\section*{Margin comments on the hybrid phase-transition FET: is the insulating film really a fixed resistor?}

\paragraph{The lines being annotated.}
A film with two resistance states, $R_i$ (insulating) and $R_m<R_i$ (metallic), lies between the source of a transistor and ground. Before the film switches, the swing is
\begin{equation}
S=\ln(10)\left(\frac{nk_BT_0}{q}+IR_i\right),
\label{eq:S0}
\end{equation}
and the current jumps when it reaches
\begin{equation}
I_1=\frac{V_{\rm IMT}}{R_i}.
\label{eq:I1}
\end{equation}
Here $V_{\rm IMT}$ is the film voltage at which the insulator turns metallic, and $V_{\rm MIT}<V_{\rm IMT}$ is the film voltage at which the metal turns insulating again. The assumption examined below is that $R_i$ does not depend on the current. A film whose resistance is thermally activated breaks it, because the current heats the film.

The setting is a model of a V$_2$O$_3$ film in series with a GaN HEMT, held at $T_0=$ 100 K. All device and film parameters are assumed values of this model, and the film is assumed to be insulating at $T_0$ until its voltage reaches $V_{\rm IMT}$.

\paragraph{Comment 1, on the gate voltage.}
Let $V$ be the voltage across the film and $V_{\rm int}$ the voltage between gate and internal source. The gate draws no current, and the drain bias is high enough that the current depends on $V_{\rm int}$ alone. Gate voltages are counted from a chosen off-state bias, at which the transistor without the film carries $I_0$. With $V_T=k_BT_0/q$ and an exponential characteristic over the whole current range used,
\begin{equation}
I=I_0\exp\!\left(\frac{V_{\rm int}}{nV_T}\right),\qquad
V_G=nV_T\ln\frac{I}{I_0}+V(I).
\label{eq:gate}
\end{equation}
The film voltage enters with the factor one, not $n$, because the current was taken to depend on the gate voltage relative to the internal source and on no other electrode.

\paragraph{Comment 2, on the place where the assumption enters.}
The swing is $S=dV_G/d\log_{10}I=\ln(10)\,dV_G/d\ln I$. Equation~\eqref{eq:gate} gives, for any film characteristic,
\begin{equation}
S=\ln(10)\left(nV_T+V\,m\right),\qquad m=\frac{d\ln V}{d\ln I}.
\label{eq:Sm}
\end{equation}
A constant resistance has $V=IR_i$ and $m=1$, which turns Eq.~\eqref{eq:Sm} into Eq.~\eqref{eq:S0}. The assumption is therefore used twice in the swing: once to write $V=IR_i$ and once to set $m=1$. It is used a third time in Eq.~\eqref{eq:I1}, where a threshold voltage is converted into a current.

\paragraph{Comment 3, on the off-current.}
At $V_G=0$ and constant $R_i$, put $w=IR_i/(nV_T)$. Equation~\eqref{eq:gate} becomes $\ln(I/I_0)=-w$, or $we^w=I_0R_i/(nV_T)$. The solution is the principal branch $W$ of the Lambert function:
\begin{equation}
I_{\rm off}=\frac{nV_T}{R_i}\,W\!\left(\frac{I_0R_i}{nV_T}\right).
\label{eq:off}
\end{equation}
Since $w>0$, this current is smaller than $I_0$. For the assumed values $n=$ 1.3, $R_i=$ 500 k$\Omega$ and $I_0=$ 10 nA, it is 7.24 nA.

\paragraph{Comment 4, on the load lines and the hysteresis.}
At fixed $V_G$ the transistor imposes the load line $I=I_0\exp[(V_G-V)/(nV_T)]$, which falls with $V$. Each film state is a rising line through the origin, so the load line meets it once. On the upward sweep the insulating intersection reaches $V_{\rm IMT}$; on the downward sweep the metallic one reaches $V_{\rm MIT}$. Inserting both points into Eq.~\eqref{eq:gate} and subtracting gives the hysteresis width
\begin{equation}
H=V_{\rm IMT}-V_{\rm MIT}-nV_T\ln\frac{V_{\rm MIT}R_i}{V_{\rm IMT}R_m}.
\label{eq:H}
\end{equation}
If $H>0$, both states are allowed between the two gate voltages. If $H<0$, there is a gate interval in which the insulating intersection lies above $V_{\rm IMT}$ and the metallic one below $V_{\rm MIT}$, so that the circuit has no static operating point there.

The landing current $I_2$ of the upward jump follows from the same gate voltage before and after it:
\begin{equation}
nV_T\ln\frac{I_2}{I_1}+I_2R_m=V_{\rm IMT}.
\label{eq:land}
\end{equation}
With the assumed values $V_{\rm IMT}=$ 0.4 V, $V_{\rm MIT}=$ 0.1 V and $R_m=$ 5 k$\Omega$, the current jumps from 800 nA to 70.0 $\mu$A. The metallic film then carries 350 mV, which is above $V_{\rm MIT}$, so the new state holds.

\paragraph{Comment 5, on what replaces the fixed resistor.}
Let the insulating film have one temperature $T$ and an activated resistance,
\begin{equation}
R(T)=R_i\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\qquad
\beta(T)=-\frac{d\ln R}{dT}=\frac{E_a}{k_BT^2}.
\label{eq:R}
\end{equation}
Thus $R_i$ is now the resistance at the bath temperature. The film loses its heat through a thermal resistance $\Theta$, and the gate is swept slowly enough for a steady state:
\begin{equation}
T-T_0=\Theta IV,\qquad V=IR(T).
\label{eq:heat}
\end{equation}
The transistor stays at $T_0$. The voltages $V_{\rm IMT}$ and $V_{\rm MIT}$ and the resistance $R_m$ are kept fixed, so that what follows is the effect of the one dropped assumption.

\paragraph{Comment 6, on the first correction at a given current.}
Write $\beta_0=\beta(T_0)$. To first order in the heating, the power in Eq.~\eqref{eq:heat} may be replaced by $I^2R_i$, and the resistance falls by the fraction
\begin{equation}
x=\beta_0\Theta I^2R_i .
\label{eq:x}
\end{equation}
The film voltage is then $V=IR_i(1-x)=R_iI-\beta_0\Theta R_i^2I^3$. Its derivative with respect to $\ln I$ is $R_iI-3\beta_0\Theta R_i^2I^3$, hence
\begin{equation}
S=\ln(10)\left[nV_T+IR_i(1-3x)\right].
\label{eq:S1}
\end{equation}
The factor 3 is easy to lose. Replacing $R_i$ by the heated resistance in Eq.~\eqref{eq:S0} gives $1-x$. The missing $-2x$ is the change of the resistance during the sweep: $x$ grows as $I^2$, so its logarithmic derivative is 2. In the language of Eq.~\eqref{eq:Sm}, $V$ supplies $1-x$ and $m$ supplies $1-2x$.

\paragraph{Comment 7, on the first correction at a given film voltage.}
The jump is set by a voltage, so the natural small quantity there is
\begin{equation}
y=\frac{\beta_0\Theta V_{\rm IMT}^2}{R_i}.
\label{eq:y}
\end{equation}
At $V=V_{\rm IMT}$ the power is $V_{\rm IMT}^2/R_i$ to lowest order, and the resistance is $R_i(1-y)$. The jump current and the swing just before the jump become
\begin{equation}
I_1'=\frac{V_{\rm IMT}}{R_i}(1+y),\qquad
S_1'=\ln(10)\left[nV_T+V_{\rm IMT}(1-2y)\right].
\label{eq:th}
\end{equation}
The 2 here and the 3 in Eq.~\eqref{eq:S1} agree: inserting $IR_i=V_{\rm IMT}(1+y)$ into $IR_i(1-3x)$ gives $V_{\rm IMT}(1-2y)$ to first order. Heating raises the current at which the film switches and lowers the swing on the way there.

\paragraph{Comment 8, on the hysteresis and the off-current.}
The upper edge of the hysteresis contains the jump current only inside the logarithm of Eq.~\eqref{eq:gate}. The lower edge belongs to the metallic state and does not move. Therefore
\begin{equation}
H'=H+nV_Ty
\label{eq:H1}
\end{equation}
to first order. The fraction $y$ multiplies $nV_T$ here, but $V_{\rm IMT}$ in the swing.

For the off-current, let $\delta$ be the relative change of $I$ at $V_G=0$. Linearising Eq.~\eqref{eq:gate} around Eq.~\eqref{eq:off} gives $(nV_T+IR_i)\,\delta-IR_i\,x=0$, so
\begin{equation}
\frac{\delta I_{\rm off}}{I_{\rm off}}=\frac{w}{1+w}\,x_{\rm off},\qquad
w=\frac{I_{\rm off}R_i}{nV_T},\quad x_{\rm off}=\beta_0\Theta I_{\rm off}^2R_i .
\label{eq:off1}
\end{equation}
The off-current rises, because a warmer film opposes it less.

\paragraph{Comment 9, on the size in the setting.}
Two more parameters of the model are needed: an assumed activation energy $E_a=$ 0.12 eV and an assumed thermal resistance $\Theta=$ 2000 K/mW. They give $\beta_0=$ 0.139 K$^{-1}$ and $y=$ 0.0891. The table sets the fixed resistor beside the first correction and beside the numerical solution of Eqs.~\eqref{eq:R} and \eqref{eq:heat}.

\begin{center}
\begin{tabular}{lccc}
 & fixed $R_i$ & first correction & full heat balance\\
\hline
jump current (nA) & 800 & 871 & 882\\
swing before the jump (mV/decade) & 947 & 783 & 784\\
hysteresis width (mV) & 263.9 & 264.9 & 265.0
\end{tabular}
\end{center}

The first correction lowers the swing just before the jump by 17.3 percent and raises the jump current by 8.91 percent. It widens the hysteresis by 0.998 mV, less than one hundredth of the width. The off-current changes by 1.8 parts per million. In this model the assumption thus matters for the swing and the jump current, while the gate voltages at which the film switches and the off-current hardly notice it.

These changes come from a small temperature rise. At the threshold the full solution gives $T-T_0=$ 0.706 K. The lever is the product $\beta_0T_0=E_a/(k_BT_0)=$ 13.9: a relative temperature change appears in the resistance multiplied by this number, to first order.

Away from the threshold the correction fades quadratically. At half the current of Eq.~\eqref{eq:I1}, $x$ is one quarter of $y$, and Eq.~\eqref{eq:S1} lowers the film's part of the swing by 6.68 percent.

The swing $S$ on the insulating branch is plotted against the current up to $I_1=$ 800 nA, with $T_0=$ 100 K, $R_i=$ 500 k$\Omega$, $n=$ 1.3, $E_a=$ 0.12 eV and $\Theta=$ 2000 K/mW held fixed. At small currents the three curves coincide; towards $I_1$ the heated film falls clearly below the straight line of the fixed resistor. The first correction at a given current, Eq.~\eqref{eq:S1}, then lies below the full heat balance and so overstates the reduction.

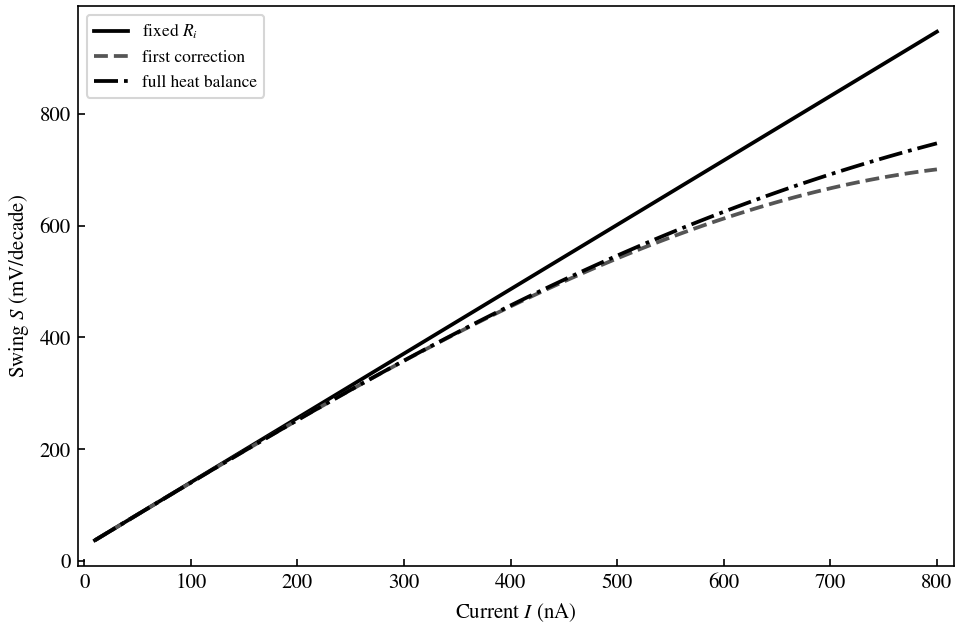

\paragraph{Comment 10, on the closed form behind the expansion.}
The logarithmic slope $m$ can be found without expanding. Differentiate $\ln V=\ln I+\ln R(T)$ and use $dT=\Theta IV\,(d\ln I+d\ln V)$:
\begin{equation}
d\ln V=d\ln I-p\,(d\ln I+d\ln V),\qquad p=\beta(T)\,(T-T_0).
\end{equation}
Solving for the ratio gives
\begin{equation}
m=\frac{1-p}{1+p},\qquad
S=\ln(10)\left(nV_T+V\,\frac{1-p}{1+p}\right).
\label{eq:closed}
\end{equation}
For small $p$ this is $1-2p$, in agreement with Eq.~\eqref{eq:th}. At $p=1$ the film adds nothing to the swing, and $S$ equals that of the transistor alone. For $V>nV_T$ the swing vanishes at
\begin{equation}
p=\frac{V+nV_T}{V-nV_T}.
\label{eq:snap}
\end{equation}
If $p$ rises through this value, $V_G$ passes a maximum as a function of $I$. A further increase of the gate voltage then has no neighbouring steady state, and the current leaves the branch by heating alone.

\paragraph{Comment 11, on whether the threshold voltage can be reached.}
Equation~\eqref{eq:heat} also gives $V^2=(T-T_0)R(T)/\Theta$. Starting from $T_0$, the film voltage rises until $p=1$, that is, until $k_BT^2=E_a(T-T_0)$. For $E_a>4k_BT_0$ the lower root is
\begin{equation}
T_{\max}=\frac{E_a}{2k_B}\left(1-\sqrt{1-\frac{4k_BT_0}{E_a}}\right).
\label{eq:Tm}
\end{equation}
In the model this is 108 K, and the film voltage there is 0.845 V. This exceeds $V_{\rm IMT}$, so the switching condition is met on the rising part of the film characteristic. Because the peak voltage varies as $\Theta^{-1/2}$, the thermal resistance would have to be 4.46 times its assumed value for the peak to coincide with $V_{\rm IMT}$. Beyond that value the film would pass its voltage maximum without reaching the threshold on the rising part.

\paragraph{Comment 12, on which variable to expand in.}
Carrying Eqs.~\eqref{eq:R} and \eqref{eq:heat} one order further, with $c=k_BT_0/E_a$, gives for the film's part of the swing
\begin{equation}
\frac{dV}{d\ln I}=V\left[1-2y+4c\,y^2+\dots\right]
=IR_i\left[1-3x+\left(\tfrac{15}{2}+5c\right)x^2+\dots\right],
\label{eq:second}
\end{equation}
where $y$ is now formed with the actual film voltage $V$. In the model the two second-order coefficients are 0.287 and 7.86. The expansion at fixed voltage therefore has the smaller second-order term for equal values of $x$ and $y$. 

\paragraph{Comment 13, on slow and fast gate signals.}
The factor $m$ belongs to a slow sweep, during which the film temperature follows the current. Superpose instead a small gate signal so fast that $T$ stays at its steady value. Then $R(T)$ is constant during the signal, $dV/d\ln I=V$, and
\begin{equation}
S_{\rm fast}=\ln(10)\left(nV_T+V\right).
\label{eq:fast}
\end{equation}
Just before the threshold this is the swing in the fixed-resistor column, although the current is the heated one. For $0<p<1$ the slow swing is the smaller of the two, and by Eq.~\eqref{eq:closed} their difference is
\begin{equation}
S_{\rm fast}-S=\ln(10)\,\frac{2p}{1+p}\,V .
\label{eq:diff}
\end{equation}
At the threshold of the model it amounts to 163 mV/decade. If the film voltage is known, a comparison of the two swings at one operating point thus determines $p$, and with it the product of temperature rise and $\beta(T)$, without a separate measurement of the temperature.